Dear colleague,

Suppose the local removal rate on a rotary polisher follows a power $n$ of the sliding speed. The rate at radius $r$, averaged over a turn of the wafer and divided by the rate at the wafer centre, is then a hypergeometric function of one dimensionless radius. Its leading excess over unity is proportional to $n^2$. For the hypothetical energy-type law $n=2$ the series stops after two terms, and your wafer profile is a parabola. I derive this below from premises that you can check against your own machine settings.

The premises are these. The platen turns about a fixed axis with constant angular velocity $\omega_p\neq 0$. The carrier holds the wafer without slip and turns about a parallel fixed axis, through the wafer centre, with constant angular velocity $\omega_w\neq 0$. Both are counted positive anticlockwise as seen from above, so equal signs mean the same sense of rotation. The distance between the axes is $e>0$, and the carrier does not sweep sideways. The whole wafer stays on the pad. The pressure, the pad surface, the slurry supply and the temperature are uniform over the contact and constant in time. The instantaneous removal rate at a wafer point then depends on the local sliding speed $V$ alone, and I take it to be
\begin{equation}
\mathrm{RR}=R_0\left(\frac{V}{V_0}\right)^{n},
\label{law}
\end{equation}
where $n$ is a real constant, $V_0$ is a reference speed, and $R_0$ is the removal rate at that speed. The fixed pressure is absorbed in $R_0$.

First we need the sliding speed. Put the origin on the platen axis and let the $x$ axis of the laboratory point from there to the wafer centre. A wafer point at distance $r$ from the wafer centre, seen from that centre at the angle $\theta$ to the $x$ axis, has the position
\begin{equation}
(e+r\cos\theta,\; r\sin\theta),\qquad \theta=\theta_0+\omega_w t .
\label{position}
\end{equation}
Differentiation with respect to time gives the velocity of the wafer point,
\begin{equation}
\mathbf v_{\mathrm{wafer}}=(-\omega_w r\sin\theta,\;\omega_w r\cos\theta).
\end{equation}
The pad is a rigid body turning about the origin. Its material at the position $(X_1,X_2)$ moves with velocity $(-\omega_pX_2,\,\omega_pX_1)$. At the place where it touches our wafer point this is
\begin{equation}
\mathbf v_{\mathrm{pad}}=(-\omega_p r\sin\theta,\;\omega_p e+\omega_p r\cos\theta).
\end{equation}
The sliding velocity is the difference of the two,
\begin{equation}
\mathbf v=\bigl((\omega_p-\omega_w)r\sin\theta,\;-\omega_p e-(\omega_p-\omega_w)r\cos\theta\bigr).
\label{slide}
\end{equation}
Define the speed mismatch
\begin{equation}
s=1-\frac{\omega_w}{\omega_p},
\end{equation}
so that $\omega_p-\omega_w=s\,\omega_p$. Squaring and adding the components of (\ref{slide}), and using $\sin^2\theta+\cos^2\theta=1$, we obtain
\begin{equation}
V^2=\omega_p^2\left(e^2+2s\,e\,r\cos\theta+s^2r^2\right).
\label{speed}
\end{equation}

At the wafer centre $r=0$, and the speed is $V_c=|\omega_p|e$ at every instant. The centre therefore has the constant removal rate
\begin{equation}
R_c=R_0\left(\frac{|\omega_p|e}{V_0}\right)^{n}.
\label{centre}
\end{equation}
This is the rate to which I refer all others. With the dimensionless radius
\begin{equation}
x=|s|\,\frac{r}{e}=\left|1-\frac{\omega_w}{\omega_p}\right|\frac{r}{e}
\label{xdef}
\end{equation}
and a sign $\sigma=\pm1$ chosen so that $\sigma x=s\,r/e$, equation (\ref{speed}) becomes
\begin{equation}
\frac{V^2}{V_c^2}=1+2\sigma x\cos\theta+x^2 .
\label{ratio}
\end{equation}
Your geometry and your two rotation speeds thus enter the relative profile through the single number $x$. If the carrier and the platen turn with equal angular velocity, then $s=0$, $x=0$ at every radius, and the wafer is polished uniformly for any $n$.

Next comes the average over one turn of the wafer, which lasts $2\pi/|\omega_w|$. During that time the angle $\theta$ in (\ref{position}) runs at a constant rate through a full interval of length $2\pi$. The time average is therefore an average over $\theta$ with uniform weight. The integrand has period $2\pi$, so the starting angle $\theta_0$ drops out, and all wafer points at the same radius get the same average. The sign $\sigma$ drops out as well: for $\sigma=-1$ the substitution $\theta\to\theta+\pi$ reverses the cosine and shifts the interval by half a period. Calling the turn-averaged rate relative to the centre $F_n(x)$, we have
\begin{equation}
F_n(x)=\frac{1}{2\pi}\int_0^{2\pi}\left(1+2x\cos\theta+x^2\right)^{n/2}d\theta .
\label{average}
\end{equation}

For general $n$ I now assume $x<1$. The bracket in (\ref{average}) is at least $(1-x)^2>0$, so the integrand is finite for negative $n$ too. The integral can be done by factorising the bracket. Since $2\cos\theta=\mathrm e^{i\theta}+\mathrm e^{-i\theta}$,
\begin{equation}
1+2x\cos\theta+x^2=\left(1+x\,\mathrm e^{i\theta}\right)\left(1+x\,\mathrm e^{-i\theta}\right).
\label{factor}
\end{equation}
The two factors are complex conjugates with positive real part. Write $a=n/2$ and take powers with the principal logarithm. The logarithms of the two factors are then conjugate, and their sum is the real logarithm of the product. Hence
\begin{equation}
\left(1+2x\cos\theta+x^2\right)^{a}=\left(1+x\,\mathrm e^{i\theta}\right)^{a}\left(1+x\,\mathrm e^{-i\theta}\right)^{a}.
\label{powers}
\end{equation}
Each factor on the right has a binomial series,
\begin{equation}
\left(1+x\,\mathrm e^{\pm i\theta}\right)^{a}=\sum_{k=0}^{\infty}c_k\,x^k\mathrm e^{\pm ik\theta},
\qquad c_0=1,
\label{binomial}
\end{equation}
\begin{equation}
c_k=\frac{a(a-1)\cdots(a-k+1)}{k!}\qquad(k\ge1).
\label{ck}
\end{equation}
If $a$ is a non-negative integer, the coefficients vanish for $k>a$ and the sum is finite. Otherwise $|c_{k+1}/c_k|=|a-k|/(k+1)$ tends to 1 for large $k$, and by the ratio test $\sum|c_k|x^k$ converges for $x<1$.

Multiplying the two series gives a double sum of the terms $c_jc_k\,x^{j+k}\mathrm e^{i(j-k)\theta}$. Their absolute values do not depend on $\theta$, and they add up to $\left(\sum|c_k|x^k\right)^2$, which is finite. The double sum thus converges uniformly in $\theta$, and we may integrate it term by term. For integers $j$ and $k$,
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}\mathrm e^{i(j-k)\theta}\,d\theta=
\left\{\begin{array}{ll}1,& j=k,\\ 0,& j\neq k.\end{array}\right.
\end{equation}
The terms with $j=k$ survive, and the average is a sum of squares:
\begin{equation}
F_n(x)=\sum_{k=0}^{\infty}c_k^2\,x^{2k}.
\label{squares}
\end{equation}

To recognise the function, use the rising product $(b)_k=b(b+1)\cdots(b+k-1)$ with $(b)_0=1$. Taking a factor $-1$ out of each of the $k$ factors in the numerator of (\ref{ck}) gives
\begin{equation}
c_k=(-1)^k\,\frac{(-a)_k}{k!},\qquad c_k^2=\frac{(-a)_k(-a)_k}{k!\,k!}.
\end{equation}
The hypergeometric function is defined for $|z|<1$ by
\begin{equation}
{}_2F_1(\alpha,\beta;\gamma;z)=\sum_{k=0}^{\infty}\frac{(\alpha)_k(\beta)_k}{(\gamma)_k}\,\frac{z^k}{k!}.
\end{equation}
With $\gamma=1$ we have $(1)_k=k!$, and comparison with (\ref{squares}) yields
\begin{equation}
F_n(x)={}_2F_1\left(-\frac n2,-\frac n2;1;x^2\right),\qquad x<1 .
\label{main}
\end{equation}
The first coefficients follow from (\ref{ck}) with $a=n/2$: $c_1=n/2$ and $c_2=n(n-2)/8$. The expansion therefore begins
\begin{equation}
F_n(x)=1+\frac{n^2}{4}\,x^2+\frac{n^2(n-2)^2}{64}\,x^4+\cdots .
\label{expansion}
\end{equation}

Two consequences for your profiles can be read off. The first concerns the shape. Every coefficient in (\ref{squares}) is a square and so cannot be negative, and the coefficient of $x^2$ is positive for $n\neq0$. With unequal angular velocities the turn-averaged rate therefore rises steadily from the centre to the edge. This holds for negative $n$ as well as for positive $n$, because the sign of $n$ is lost in the leading square.

All four curves in the figure rise from the centre outwards, and those for $n=1$ and $n=-1$ start out together before the negative exponent gives the larger rate. Plotted is the turn-averaged rate relative to the centre, $F_n(x)$ from (\ref{main}), against the dimensionless radius $x$, with $n$ held fixed along each curve.

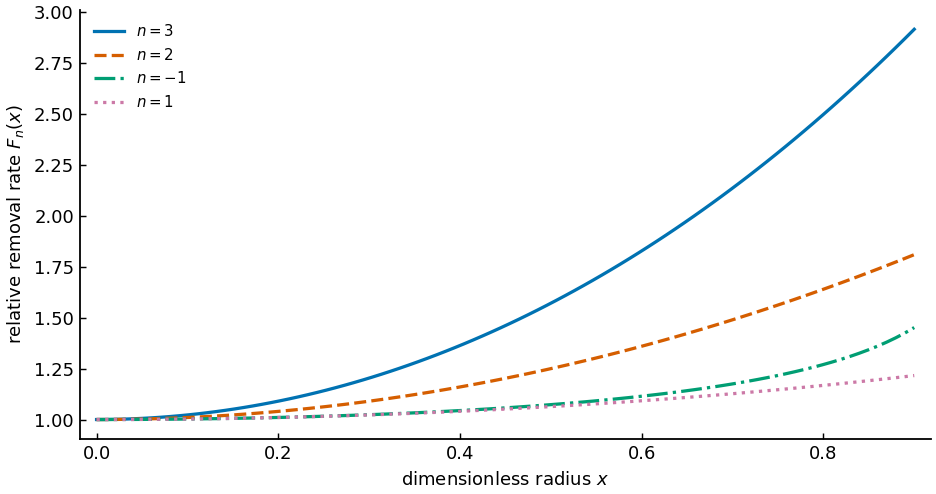

The second consequence concerns the size of the non-uniformity. Let the wafer have radius $R_w$, let $X=|s|R_w/e$ be the value of $x$ at its edge, and define the non-uniformity as the edge excess relative to the centre,
\begin{equation}
N_n=F_n(X)-1 .
\label{Ndef}
\end{equation}
All terms of (\ref{expansion}) after the second carry at least the fourth power of $x$. At fixed $n$ we therefore have
\begin{equation}
\lim_{X\to0}\frac{N_n}{X^2}=\frac{n^2}{4}.
\label{scaling}
\end{equation}
In this limit the non-uniformity scales as $n^2$: doubling the exponent multiplies it by four. At finite $X$ the higher terms change the factor. For $n=1$ the coefficient of $x^4$ is $1/64$ and no later coefficient is negative, so $N_1>X^2/4$. As I show next, $N_2=X^2$. The ratio $N_2/N_1$ at finite $X$ is therefore below four, and it approaches four as $X\to0$.

Now take the energy-type law, $n=2$. I call it that because the rate is proportional to $V^2$, as a kinetic energy is. It is a hypothesis about the removal law, and nothing in the kinematics singles it out. Here $a=1$, so $c_0=c_1=1$. For $k\ge2$ the product in (\ref{ck}) contains the factor $a-1=0$, and every further coefficient vanishes. The series terminates:
\begin{equation}
F_2(x)=1+x^2 .
\label{n2}
\end{equation}
You can confirm this without any series. For $n=2$ the integrand of (\ref{average}) is $1+2x\cos\theta+x^2$, and the cosine averages to zero over a turn. This direct route never uses $x<1$, so (\ref{n2}) holds for every $x\ge0$ that the other premises allow.

Equation (\ref{slide}) also shows where the two terms come from. The sliding velocity is the sum of a vector of length $|\omega_p|e$, fixed in the laboratory, and a vector of length $|s\,\omega_p|r$ that turns with the wafer. The square of the sum contains both squared lengths and twice the scalar product. The scalar product changes sign after half a turn and averages to zero, which leaves
\begin{equation}
\langle V^2\rangle=\omega_p^2e^2+s^2\omega_p^2r^2 .
\end{equation}
Division by $V_c^2=\omega_p^2e^2$ reproduces (\ref{n2}).

If you report a standard deviation over the wafer instead of an edge excess, the conversion for $n=2$ is short. Let the measuring sites sample the wafer uniformly per unit area. The area within radius $r$ is proportional to $r^2$ and hence to $x^2$, so the variable $u=x^2$ is uniformly distributed between 0 and $X^2$. Its mean is $X^2/2$ and its variance is $X^4/12$. The relative rate $1+u$ then has the mean $1+X^2/2$ and the standard deviation $X^2/(2\sqrt3)$. The standard deviation divided by the mean is
\begin{equation}
S_2=\frac{X^2}{\sqrt3\,(2+X^2)} .
\label{sd}
\end{equation}

One more point matters when you turn rates into removed thickness. A polish of duration $T$ need not contain a whole number of wafer turns. For $n=2$ the removed thickness at a wafer point is the time integral of $R_c$ times (\ref{ratio}),
\begin{equation}
h=R_c\left[(1+x^2)T+\frac{2\sigma x}{\omega_w}\bigl(\sin(\theta_0+\omega_wT)-\sin\theta_0\bigr)\right].
\label{thickness}
\end{equation}
The second term vanishes when $\omega_wT$ is a multiple of $2\pi$. Otherwise the difference of the two sines is at most 2 in magnitude. Relative to the thickness $R_cT$ removed at the centre, the departure from the turn-averaged profile therefore obeys
\begin{equation}
\left|\frac{h}{R_cT}-(1+x^2)\right|\le\frac{4x}{|\omega_w|T}.
\label{bound}
\end{equation}

Here is the law $n=2$ in numbers, for a model blanket film on a wafer of radius $R_w=150$ mm. The axes are $e=200$ mm apart and the pad has a radius of 400 mm. The outermost wafer point is $e+R_w=350$ mm from the platen axis, so the whole wafer stays on the pad. The platen makes 1.5 turns per second and the carrier 1 turn per second in the same sense. As the scale of the removal law I use an assumed rate $R_0=1$ nm/s at the reference speed $V_0=1$ m/s. The thicknesses below depend on this assumption, but the relative profile does not, because $R_0$ cancels in it.

The mismatch is $s=0.3333$, and (\ref{xdef}) gives $X=0.2500$ at the edge. The sliding speed at the centre is $2\pi$ times the platen frequency times $e$, or 1.885 m/s. By (\ref{centre}) the centre loses 3.553 nm/s. Equation (\ref{n2}) then gives the following turn-averaged profile.

\begin{center}
\begin{tabular}{cccc}
$r$ (mm) & $x$ & $F_2(x)$ & rate (nm/s)\\
\hline
0 & 0 & 1 & 3.553\\
75.0 & 0.1250 & 1.0156 & 3.609\\
150 & 0.2500 & 1.0625 & 3.775
\end{tabular}
\end{center}

The edge excess is $N_2=6.25$ per cent, and by (\ref{sd}) the standard deviation over the wafer is 1.75 per cent of the mean. A law with $n=1$ and the same settings has, from (\ref{main}), an edge excess of 1.57 per cent. The ratio of the two excesses is 3.984, below the limiting value of four.

A polish of 60 s contains 60 whole wafer turns, so the second term of (\ref{thickness}) vanishes. The centre loses 213.2 nm and the edge loses 13.3 nm more. If you stop at any later moment, (\ref{bound}) limits the departure from the averaged profile at the edge to 0.27 per cent of the thickness removed at the centre.

If you want to hold the edge excess to 1 per cent under this law, $X^2$ must not exceed that value. With the platen speed and the geometry unchanged, the carrier must then make between 1.30 and 1.70 turns per second, in the same sense as the platen.